\section{Scaled Poisson equation in a one-node model}

Scaling Poisson's equation for a semiconductor device combines the permittivity, the temperature, the peak doping and the device size into one coefficient, the squared ratio of the Debye length to the device size. This appendix derives the coefficient, solves a model with a single unknown potential in closed form, and compares that model with the continuous equation.

\subsection{Scaling the equation}

A tilde marks a dimensional quantity, and the same letter without it is the scaled one. The elementary charge $q$ is positive, $\tilde n$ and $\tilde p$ are the electron and hole densities, and $\tilde C$ is the density of ionised donors minus that of ionised acceptors. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is constant, and carriers and ionised dopants are the whole charge. Then
\begin{equation}
\varepsilon\,\tilde\nabla^2\tilde\psi = q\,(\tilde n-\tilde p-\tilde C).
\label{eq:poisson}
\end{equation}
Let $L$ be the device size, $N$ the largest value of $|\tilde C|$, and $V_T=k_BT/q$ the thermal voltage. The scaled variables are defined by
\begin{equation}
\tilde x=Lx,\qquad \tilde\psi=V_T\psi,\qquad
(\tilde n,\tilde p,\tilde C)=N\,(n,p,C).
\label{eq:scales}
\end{equation}
Two derivatives with respect to $\tilde x$ bring a factor $1/L^2$, so the left side of Eq.~(\ref{eq:poisson}) is $(\varepsilon V_T/L^2)\nabla^2\psi$, and the right side is $qN(n-p-C)$. Division by $qN$ gives
\begin{equation}
\lambda^2\nabla^2\psi=n-p-C,\qquad
\lambda^2=\frac{\varepsilon V_T}{qNL^2}=\left(\frac{L_D}{L}\right)^2,\qquad
L_D=\sqrt{\frac{\varepsilon V_T}{qN}} .
\label{eq:scaled}
\end{equation}

The length $L_D$ is the Debye length at density $N$. To see that it is a screening length, take electrons alone, in equilibrium and with Boltzmann statistics. Zero current in the drift-diffusion equation, with the Einstein relation, requires $V_T\,d\tilde n=\tilde n\,d\tilde\psi$. With the zero of potential placed where $\tilde n=N$, this integrates to
\begin{equation}
n=e^{\psi}.
\label{eq:boltzmann}
\end{equation}
In a region of constant scaled doping $c>0$, write $\psi=\ln c+w$ with small $w$. To first order $n-c=c\,w$, so in one dimension
\begin{equation}
\lambda^2 w''=c\,w,\qquad w\propto e^{-\sqrt{c}\,x/\lambda}
\label{eq:screen}
\end{equation}
is the solution that decays towards positive $x$. The dimensional decay length is $L_D/\sqrt c$, which equals $L_D$ where the doping has its peak value, $c=1$.

\subsection{One unknown potential}

The model is a line along the channel of a silicon transistor, from the source edge at $x=0$ to the drain edge at $x=1$. The premises are:
\begin{itemize}
\item Both edges have donor density $N$ and are neutral, so $\psi(0)=\psi(1)=0$.
\item The channel between them has the constant donor density $D=cN$, with $0<c<1$.
\item There are no holes, no applied voltage between source and drain, and no variation across the line, hence no gate field.
\item Electrons obey Eq.~(\ref{eq:boltzmann}).
\end{itemize}

The line is divided into two equal intervals, which leaves one interior node, at $x=1/2$. Let $\tilde\psi_1$ be its potential. The three-point difference formula with spacing $L/2$ turns Eq.~(\ref{eq:poisson}) into
\begin{equation}
\varepsilon\,\frac{0-2\tilde\psi_1+0}{(L/2)^2}
=q\left(Ne^{\tilde\psi_1/V_T}-D\right).
\label{eq:node-dim}
\end{equation}
With $\tilde\psi_1=V_T\psi_1$ and division by $qN$ this becomes
\begin{equation}
e^{\psi_1}+a\,\psi_1=c,\qquad a=8\lambda^2 .
\label{eq:node}
\end{equation}
The left side increases strictly with $\psi_1$ and runs from $-\infty$ to $+\infty$, so there is one real solution. At $\psi_1=\ln c$ the left side is $c+a\ln c<c$, and at $\psi_1=0$ it is $1>c$. Therefore
\begin{equation}
\ln c<\psi_1<0 .
\label{eq:bracket}
\end{equation}

For the closed form, set $y=e^{\psi_1}/a$. Equation~(\ref{eq:node}) then reads $y+\ln y=c/a-\ln a$, or $y\,e^{y}=e^{c/a}/a$. The principal branch $W$ of the Lambert function solves this for $y$, and $\psi_1=c/a-y$ gives
\begin{equation}
\psi_1=\frac{c}{8\lambda^2}
-W\!\left(\frac{e^{c/(8\lambda^2)}}{8\lambda^2}\right).
\label{eq:lambert}
\end{equation}
The permittivity, the temperature, the peak doping and the length enter this solution through $\lambda^2$ and $c$ alone. The dimensional potential follows after multiplication by $V_T$.

\subsection{What a small parameter does}

The relative electron excess at the node is, by Eq.~(\ref{eq:node}),
\begin{equation}
\eta=\frac{n_1-c}{c}=\frac{8\lambda^2|\psi_1|}{c}
<\frac{8\lambda^2|\ln c|}{c},
\label{eq:excess}
\end{equation}
where $n_1=e^{\psi_1}$ and the bound uses Eq.~(\ref{eq:bracket}). At fixed $c$ the excess vanishes as $\lambda\to0$, and the node becomes neutral. The approach follows from Eq.~(\ref{eq:node}) solved for $a$, that is $a=(c-e^{\psi_1})/\psi_1$. Its derivative with respect to $\psi_1$ at $\psi_1=\ln c$ is $-c/\ln c$, so
\begin{equation}
\psi_1=\ln c-\frac{8\lambda^2}{c}\ln c+O(\lambda^4).
\label{eq:expand}
\end{equation}
The expansion parameter is proportional to $\lambda^2/c$. This is the squared ratio of the local screening length $L_D/\sqrt c$ to $L$. A small $\lambda^2$ therefore makes the node nearly neutral if $8\lambda^2|\ln c|$ is also small compared with $c$.

\subsection{Numbers for a short silicon channel}

The reference structure has $L$ = 30 nm and a source and drain doping of 10²⁰ cm$^{-3}$ at 300 K. The static relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The channel donor density is an assumed parameter, 10¹⁸ cm$^{-3}$, which gives $c$ = 0.01. The potentials and excesses below are therefore results of the model.

The thermal voltage is 25.9 mV and the Debye length at the peak doping is 0.409 nm. Dividing the Debye length by $L$ gives $\lambda$ = 0.0136, and $\lambda^2$ is less than one thousandth. The local screening length in the channel is 4.09 nm.

Two further structures test the scaling. The twin has twice the length and one quarter of both dopings, so $NL^2$ and $c$ are unchanged. The long structure has twice the length at the original dopings, so $\lambda$ is halved. Table~\ref{tab:three} lists the solutions.

\begin{table}[h]
\caption{One-node solutions for three structures. $N_0$ is the peak doping of the reference structure, and $D/N$ is the same in all three.}
\label{tab:three}
\begin{tabular}{lcccccc}
\hline
Structure & $L$ (nm) & $N/N_0$ & $\lambda$ & $\psi_1$ & $\tilde\psi_1$ (mV) & $\eta$ (\%) \\
\hline
Reference & 30 & 1 & 0.0136 & −4.13 & −107 & 61.3 \\
Twin & 60 & 1/4 & 0.0136 & −4.13 & −107 & 61.3 \\
Long & 60 & 1 & 0.00681 & −4.45 & −115 & 16.5 \\
\hline
\end{tabular}
\end{table}

The twin has the same potential as the reference structure, although its length and dopings differ. A direct numerical solution of the dimensional Eq.~(\ref{eq:node-dim}) gives the tabulated potential in each of the three cases.

The reference structure also shows the role of $c$. Its electron excess is more than half of the channel doping despite the small $\lambda^2$. The bound in Eq.~(\ref{eq:excess}) is 68.4\% for this structure. In the long structure, where $\lambda^2$ is four times smaller, the excess is smaller.

The plot below shows the excess $\eta$ of the one-node model against $\lambda$ for three fixed values of $c$, with the $\lambda$ of the reference structure marked. Each curve falls as $\lambda$ decreases, but a lower $c$ gives a larger excess at the same $\lambda$. At the marked value the excess is 3.4\% for $c$ = 0.1 and 710\% for $c$ = 0.001.

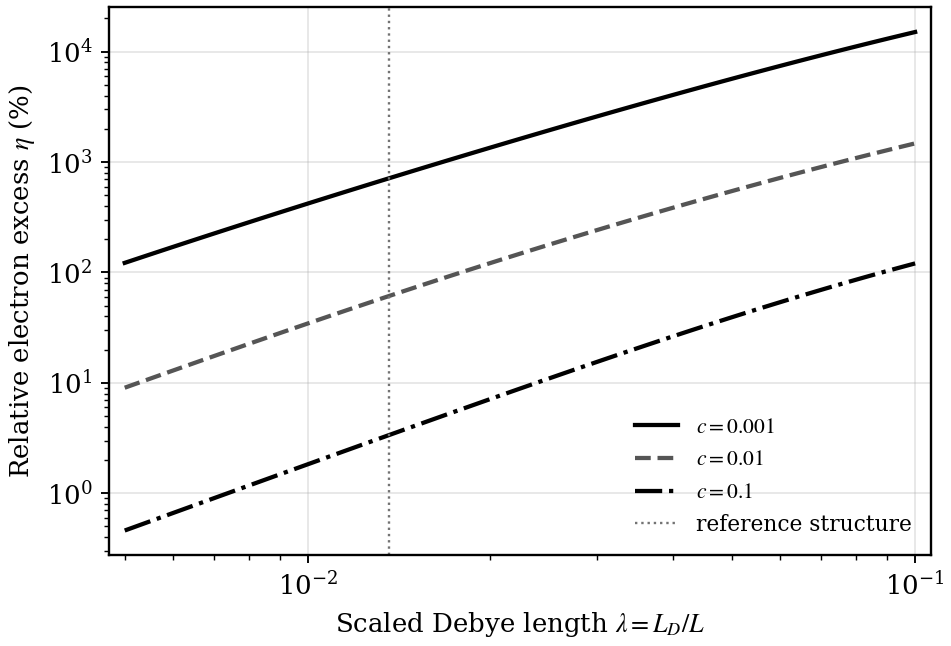

\subsection{Comparison with the continuous equation}

The general Eq.~(\ref{eq:scaled}), under the premises of the model, is the boundary-value problem
\begin{equation}
\lambda^2\psi''=e^{\psi}-c,\qquad \psi(0)=\psi(1)=0 .
\label{eq:bvp}
\end{equation}
The node equation is the same statement with $\psi''$ replaced by $-8\psi_1$. The coefficient $\lambda^2$ is common to both, since scaling the length and replacing the derivative by a difference can be done in either order. For $\lambda=0$ the differential equation reduces to the algebraic condition $\psi=\ln c$, which contradicts the edge values $\psi=0$. The limit is thus singular: the potential must change between the edges and a neutral interior, and Eq.~(\ref{eq:screen}) gives the length over which a small deviation decays.

The value at the midpoint does depend on the mesh. To measure this, ask how long a continuous channel with the same dopings must be to have the midpoint potential $-m=\psi_1$ of the one-node model. By symmetry the slope is zero at the midpoint. Multiplying $L_D^2\,d^2\psi/d\tilde x^2=e^\psi-c$ by $d\psi/d\tilde x$ and integrating from there gives
\begin{equation}
\frac{L_D^2}{2}\left(\frac{d\psi}{d\tilde x}\right)^2
=e^{\psi}-e^{-m}-c\,(\psi+m).
\label{eq:first}
\end{equation}
Since $e^{-m}>c$, the potential rises from the midpoint to the edge value $0$. Separation of variables and the substitution $\psi=-m(1-s^2)$, which removes the singularity at the midpoint, give the channel length
\begin{equation}
L_c=2L_D\int_0^1
\frac{2m\,ds}{\sqrt{4\,e^{-m(1-s^2/2)}\,\sinh(ms^2/2)/s^2-2cm}} .
\label{eq:length}
\end{equation}

For the reference structure $L_c$ is 17.7 nm, which is shorter than $L$. This fixes the sign of the mesh error. Place the continuous solution for length $L$ over the one for length $L_c$, with a common midpoint. At the ends of the shorter channel the solution for $L$ is negative, while the other is zero. Their difference cannot have a positive maximum inside, because $e^\psi-c$ increases with $\psi$ and the second derivative of the difference would be positive there. Nor can it touch zero from below, since both solutions would then share value and slope at a point and coincide. The continuous midpoint potential for length $L$ therefore lies below $\psi_1$, and the one-node mesh overestimates the electron excess.

The ratio $L_c/L$ equals $2\lambda$ times the integral in Eq.~(\ref{eq:length}), and the integral depends on $m$ and $c$. It is therefore the same for the reference structure and its twin: even the relative mesh error obeys the scaling.

The model without holes needs the two numbers $\lambda^2$ and $c$. If holes are restored in equilibrium, with Boltzmann statistics and intrinsic density $n_i$, the mass-action law gives $p=(n_i/N)^2e^{-\psi}$. The carrier law then adds the parameter $n_i/N$, while the coefficient of the Laplacian remains $\lambda^2=(L_D/L)^2$.